# Capture-emission map from threshold stress and recovery

## The experiment and the quantity sought

Take a model HfO$_2$/InAlN/GaN gate stack. Its gate is held at +2 V for a stress time $t_s$, then at 0 V for a recovery time $t_r$, after which the threshold shift $\Delta V_{th}(t_s,t_r)$ is read. Electron trapping counts as a positive shift. Each run starts with all traps empty.

The premises shared by both derivations are these:

- Each trap follows first-order kinetics, independently of the others, and its filled state adds a fixed amount to $\Delta V_{th}$.
- During stress a trap captures with time constant $\tau_c$ and does not emit. During recovery it emits with time constant $\tau_e$ and does not capture.
- Switching the bias and reading the threshold leave the occupancies unchanged.

With a reference time $t_0 = 1$ s, define

$$x=\ln\frac{t_s}{t_0},\quad y=\ln\frac{t_r}{t_0},\quad u=\ln\frac{\tau_c}{t_0},\quad v=\ln\frac{\tau_e}{t_0}.$$

The density $g(u,v)$ is defined so that $g\,du\,dv$ is the shift produced by the traps in $du\,dv$ when all of them are filled. It has the unit volt. The result to be derived, for widely spread times, is

$$\boxed{\,g(x,y)\approx-\frac{\partial^2\Delta V_{th}}{\partial \ln t_s\,\partial \ln t_r}\,}$$

**Predict:** what fraction of the traps at $(u,v)$ is filled at the end of a run?

During stress the occupancy obeys $df/dt=(1-f)/\tau_c$ with $f(0)=0$, so $f=1-e^{-t_s/\tau_c}$. During recovery $df/dt=-f/\tau_e$ multiplies this by $e^{-t_r/\tau_e}$. In logarithmic variables the two factors are

$$P(x-u)=1-\exp(-e^{x-u}),\qquad Q(y-v)=\exp(-e^{y-v}),$$

and summing over traps gives

$$\Delta V_{th}(x,y)=\iint g(u,v)\,P(x-u)\,Q(y-v)\,du\,dv. \tag{1}$$

"Widely spread" also needs a definition. Write $g(u,v)=S^{-2}G(u/S,v/S)$ with a fixed shape $G$. Increasing $S$ stretches the distribution along both logarithmic axes and keeps its total shift. Widely spread means large $S$.

## Derivation 1: differentiate the kinetics

Let $g$ be integrable, with continuous first derivatives bounded in magnitude by $M$.

**Predict:** when (1) is differentiated once in $x$ and once in $y$, which factor supplies the minus sign?

The derivatives of the two factors are

$$P'(z)=k(z),\qquad Q'(z)=-k(z),\qquad k(z)=e^{\,z-e^z}.$$

The recovery factor supplies the sign. Since $0<k\le 1/e$, the differentiated integrands are bounded by a constant times $|g|$, and differentiation under the integral is allowed. Define $D$ as minus the mixed derivative:

$$D(x,y)\equiv-\frac{\partial^2\Delta V_{th}}{\partial x\,\partial y}=\iint g(u,v)\,k(x-u)\,k(y-v)\,du\,dv. \tag{2}$$

Thus $D$ is $g$ blurred by $k$ along each axis.

**Predict:** does the blur change the total shift under the map?

Substitute $s=e^z$:

$$\int_{-\infty}^{\infty}k(z)\,dz=\int_0^\infty e^{-s}\,ds=1.$$

The total is preserved. Now put $u=x-z$ and $v=y-w$ in (2) and subtract $g(x,y)$, using the unit area of $k$:

$$D-g=\iint\left[g(x-z,y-w)-g(x,y)\right]k(z)\,k(w)\,dz\,dw.$$

The bracket is at most $M(|z|+|w|)$ in magnitude, by the mean value theorem applied along each axis in turn. Therefore

$$|D-g|\le 2mM,\qquad m=\int_{-\infty}^{\infty}|z|\,k(z)\,dz, \tag{3}$$

with $m=$ 1.02.

**Predict:** how does this bound compare with $g$ itself as $S$ grows?

The density scales as $S^{-2}$ and its slopes as $S^{-3}$. At a fixed scaled position where $G>0$, the relative error is therefore at most a constant divided by $S$. It tends to zero as the distribution widens, which proves the boxed result.

The resolution follows from (2). If all traps share one pair $(u_0,v_0)$ and produce a full shift $V_1$, then

$$D=V_1\,k(x-u_0)\,k(y-v_0).$$

This is a peak at the true pair of times, because $k'(z)=k(z)(1-e^z)$ vanishes at $z=0$. Half of the maximum $1/e$ is reached where $z-e^z=-1-\ln2$. The two roots are −1.46 and 0.985, so the full width at half maximum is 1.06 decades of time on each axis.

## Derivation 2: count the traps in a cell

This route leaves the kinetics undifferentiated. It takes the limit of large spread first and then counts traps with four readings. Let $G$ be continuous and zero outside a bounded region.

Use scaled coordinates $X=x/S$, $Y=y/S$, $U=u/S$, $V=v/S$. Equation (1) becomes

$$\Delta V_{th}=\iint G(U,V)\,P\big(S(X-U)\big)\,Q\big(S(Y-V)\big)\,dU\,dV.$$

**Predict:** what do the two occupancy factors become as $S\to\infty$?

For $U<X$ the argument of $P$ tends to $+\infty$ and $P\to1$. For $U>X$ it tends to $-\infty$ and $P\to0$. In the same way $Q\to1$ for $V>Y$ and $Q\to0$ for $V<Y$. The integrand is bounded by $|G|$, so dominated convergence gives

$$\Delta V_{th}\to \Delta V_\infty(X,Y)=\int_{-\infty}^{X}dU\int_{Y}^{\infty}dV\;G(U,V). \tag{4}$$

In this limit the shift counts the traps with capture times below $t_s$ and emission times above $t_r$.

**Predict:** which combination of readings isolates a cell $X_1<U<X_2$, $Y_1<V<Y_2$?

Lengthening the stress from $X_1$ to $X_2$ at recovery $Y_1$ adds the traps with $X_1<U<X_2$ and $V>Y_1$. The same step at the longer recovery $Y_2$ adds those with $V>Y_2$. Their difference is the cell content:

$$C=\left[\Delta V_\infty(X_2,Y_1)-\Delta V_\infty(X_1,Y_1)\right]-\left[\Delta V_\infty(X_2,Y_2)-\Delta V_\infty(X_1,Y_2)\right]$$

$$C=\int_{X_1}^{X_2}dU\int_{Y_1}^{Y_2}dV\;G(U,V). \tag{5}$$

Divide by the cell area and shrink the cell onto $(X,Y)$. The right side of (5) tends to $G(X,Y)$ by continuity. The left side is minus a second difference quotient, so

$$G(X,Y)=-\frac{\partial^2\Delta V_\infty}{\partial X\,\partial Y}.$$

Returning to $x=SX$ and $y=SY$ multiplies both sides by $S^{-2}$:

$$g(x,y)=-\frac{\partial^2\Delta V_\infty}{\partial x\,\partial y}.$$

This is the boxed result, with the shift replaced by its large-spread limit.

**Predict:** how sharp is a cell boundary at finite $S$?

For a trap with one $\tau_c$, the filled fraction reaches $1/10$ at $t_s=\tau_c\ln(10/9)$ and $9/10$ at $t_s=\tau_c\ln10$. The boundary is therefore smeared over

$$\log_{10}\frac{\ln 10}{\ln(10/9)}$$

decades, which is 1.34. The recovery factor has the same width. This measure and the half-maximum width of Derivation 1 both lie between 1 and $3/2$ decades, so the resolution is roughly one decade.

## Try it on four readings

The following made-up readings belong to the model stack.

| Stress time | Shift after 1 s recovery | Shift after 10 s recovery |
|---|---|---|
| 10 s | 120 mV | 90 mV |
| 100 s | 180 mV | 138 mV |

**Predict:** how much of the shift is assigned to the cell between these times?

The longer stress adds 60 mV at the short recovery and 48 mV at the long one. The difference is $C=$ 12 mV. Dividing by $\ln(t_{s2}/t_{s1})\ln(t_{r2}/t_{r1})$ gives a density of 2.26 mV per unit area of the natural-logarithm plane. By integration of (2), this quotient is the average of $D$ over the cell, and it serves as the estimate of $g$ there.

To turn $C$ into a number of electrons, place them at the HfO$_2$/InAlN interface. Assume a dielectric thickness $d$ of 10 nm and a relative permittivity $\varepsilon_r$ of 20. At threshold the field below the interface is held fixed, so by Gauss's law $N$ electrons per area change the field in the dielectric by $qN/(\varepsilon_r\varepsilon_0)$. The gate voltage must rise by $qNd/(\varepsilon_r\varepsilon_0)$, hence

$$N=\frac{\varepsilon_r\varepsilon_0\,C}{q\,d}.$$

For the model this is 1.33 × 10¹¹ cm$^{-2}$.

## Test the words "widely spread"

Assume an uncorrelated Gaussian density with standard deviation $\sigma$ along both logarithmic axes. From (2), the ratio of $D$ to $g$ at its centre is

$$\frac{D}{g}=\left[\int_{-\infty}^{\infty}k(z)\,e^{-z^2/(2\sigma^2)}\,dz\right]^2.$$

**Predict:** does the ratio rise or fall as the distribution widens?

| Assumed $\sigma$ in decades | $D/g$ at the centre |
|---|---|
| 0.5 | 0.483 |
| 1 | 0.760 |
| 2 | 0.919 |

It rises towards 1, since the Gaussian factor tends to 1 wherever $k$ has weight. The steepest slope of this density along an axis is its central value times $e^{-1/2}/\sigma$, with $\sigma$ in natural-logarithm units. For the widest case, (3) then permits a deviation of 0.268 times the central density, and the computed deviation is 0.0809 times it.

How wide must the distribution be before the mixed derivative can stand in for the density? The plot shows $D/g$ at the centre of the Gaussian density against $\sigma$, taken equal on both axes, together with the lower limit set by (3). The computed ratio rises quickly at first and then levels off towards 1, staying above the limit throughout.

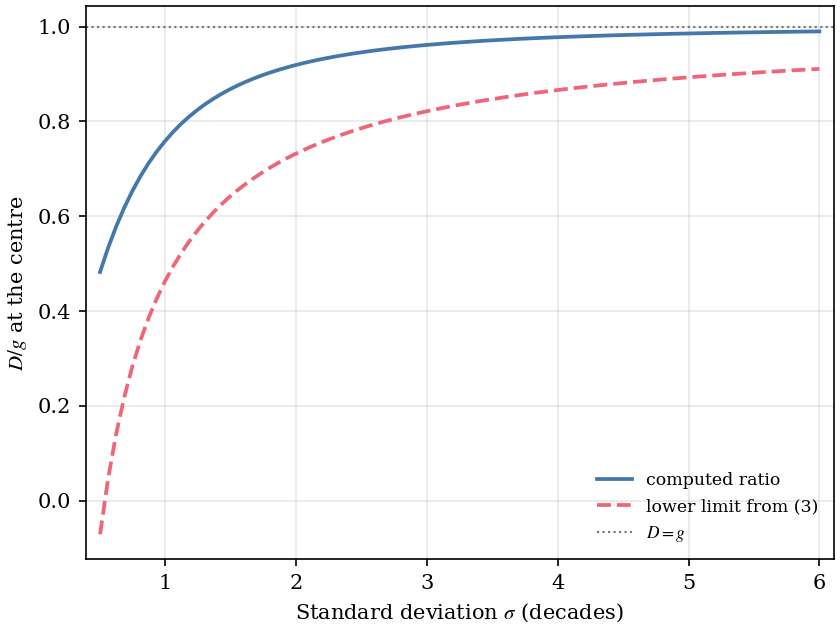

## What each route assumes

**Both routes** assume the shared premises: initially empty, independent first-order traps, additive shifts, one-way capture during stress and one-way emission during recovery. The times $\tau_c$ and $\tau_e$ belong to the stress bias and the recovery bias respectively.

**Derivation 1** assumes that $g$ is integrable and has continuous, bounded slopes. Equation (2) holds at any spread. Large spread enters when $D$ is replaced by $g$, and (3) bounds the error of that step.

**Derivation 2** assumes that $G$ is continuous and confined to a bounded region. Large spread enters at the start, through the step-like occupancies in (4). The limit $S\to\infty$ is taken before the cell is shrunk, so at finite spread this route supports a count in finite cells, with boundaries smeared by the width found above.